Lecturer: Take a model glass standing for AgInSbTe, quenched instantly at t = 0 and aged at T = 300 K. These readings of the enthalpy Q released since the quench are made up for the exercise and rounded. They have independent errors of standard deviation σ = 0.02 J/g; t and T are error-free.

t = 100 s: Q = 6.80 J/g
t = 1000 s: Q = 7.24 J/g
t = 1 × 10⁴ s: Q = 7.75 J/g
t = 1 × 10⁵ s: Q = 8.23 J/g
t = 1 × 10⁶ s: Q = 8.68 J/g

Student: Why not fit a single exponential?

Lecturer: Because we assume many independent sites with different barriers E, all unrelaxed at t = 0. Each relaxes once, at the rate ν exp(−E/kT), with Boltzmann's constant k and a common attempt rate ν. The releasable enthalpy per unit mass and unit barrier is a constant h from 0 to E_max, and zero beyond. Then

Q = h ∫₀^E_max [1 − exp(−νt e^(−E/kT))] dE.

We want h and ν.

Student: That hardly looks invertible.

Lecturer: Substitute u = νt e^(−E/kT), so dE = −kT du/u. With y = νt e^(−E_max/kT),

Q = hkT[Ein(νt) − Ein(y)], where Ein(w) = ∫₀^w (1 − e^(−u)) du/u.

Use the identity Ein(w) = ln w + γ + E₁(w), with Euler's constant γ and E₁(w) = ∫_w^∞ e^(−u) du/u. This gives

Q ≈ hkT[ln(νt) + γ].

Student: You dropped two terms.

Lecturer: Both are bounded. Since 1/u ≤ 1/w in its integrand, E₁(w) < e^(−w)/w. Since 1 − e^(−u) < u, Ein(y) < y. So the logarithm holds for νt ≫ 1 and y ≪ 1, the latter meaning that E_max exceeds kT ln(νt) by several kT.

Now put xᵢ = ln(tᵢ/t₀), where t₀ = 1 × 10⁴ s is the geometric mean of the times, so Σxᵢ = 0. The law becomes Q = a + bx, with b = hkT and a = b[ln(νt₀) + γ]. For N = 5 points and S = Σxᵢ² = 53.0, least squares gives

a = ΣQᵢ/N = 7.74 J/g,
b = ΣxᵢQᵢ/S = 0.206 J/g,

with χ² = Σ(Qᵢ − a − bxᵢ)²/σ² = 2.9 for 3 degrees of freedom. The model's parameters are therefore

h = b/(kT) = 7.98 J/(g eV),
ν = exp(a/b − γ)/t₀ = 1.1 × 10¹² s⁻¹.

Student: I distrust the exponential of a fitted ratio.

Lecturer: Then propagate the errors. Both a and b are linear in the readings, so var(a) = σ²/N, var(b) = σ²/S and cov(a, b) = σ²Σxᵢ/(NS) = 0. Thus

σ(h) = σ/(kT√S) = 0.11 J/(g eV).

To first order, δ(ln ν) = δa/b − a δb/b², so

σ(ln ν) = (σ/b) √[1/N + (a/b)²/S] = 0.50,

a factor of 1.7 in ν. The slope term dominates, because we extrapolate the line to Q = 0, a distance a/b = 37.5 in x from the centre of the data.

Student: Suppose my calorimeter missed the early release.

Lecturer: Adding a common offset c to all readings leaves b, and hence h, unchanged, but multiplies ν by exp(c/b). Missing b ln 10 = 0.475 J/g lowers the inferred ν tenfold. If the offset is unknown, ν is undetermined.

Student: And you never checked your two conditions.

Lecturer: With the fitted ν, the first reading has νt = 1.1 × 10¹⁴, which satisfies one. The other remains a premise. The upper edge of the spectrum lowers Q by less than by, the product of slope and y, and this stays below σ up to the last time t₅ if

E_max > kT ln(νt₅b/σ) = 1.13 eV.

Every such E_max shifts each point by less than its error, so these readings do not determine E_max.

When would the upper edge of the spectrum show itself? The plot compares the readings and the fitted logarithm with the integral for Q, using the fitted h and ν at T = 300 K, for E_max at the bound of 1.13 eV and for an edge 3kT lower, at 1.06 eV. Both integrals level off at hE_max, but the lower edge already falls well short of the last reading, whereas the higher one stays within σ of the line up to t₅ and bends clearly away only afterwards.

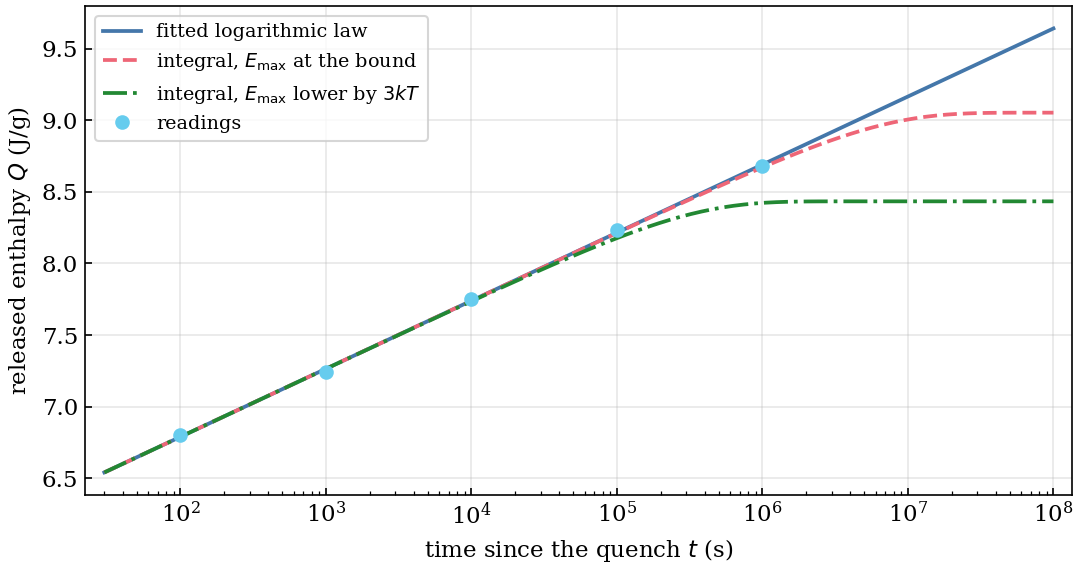

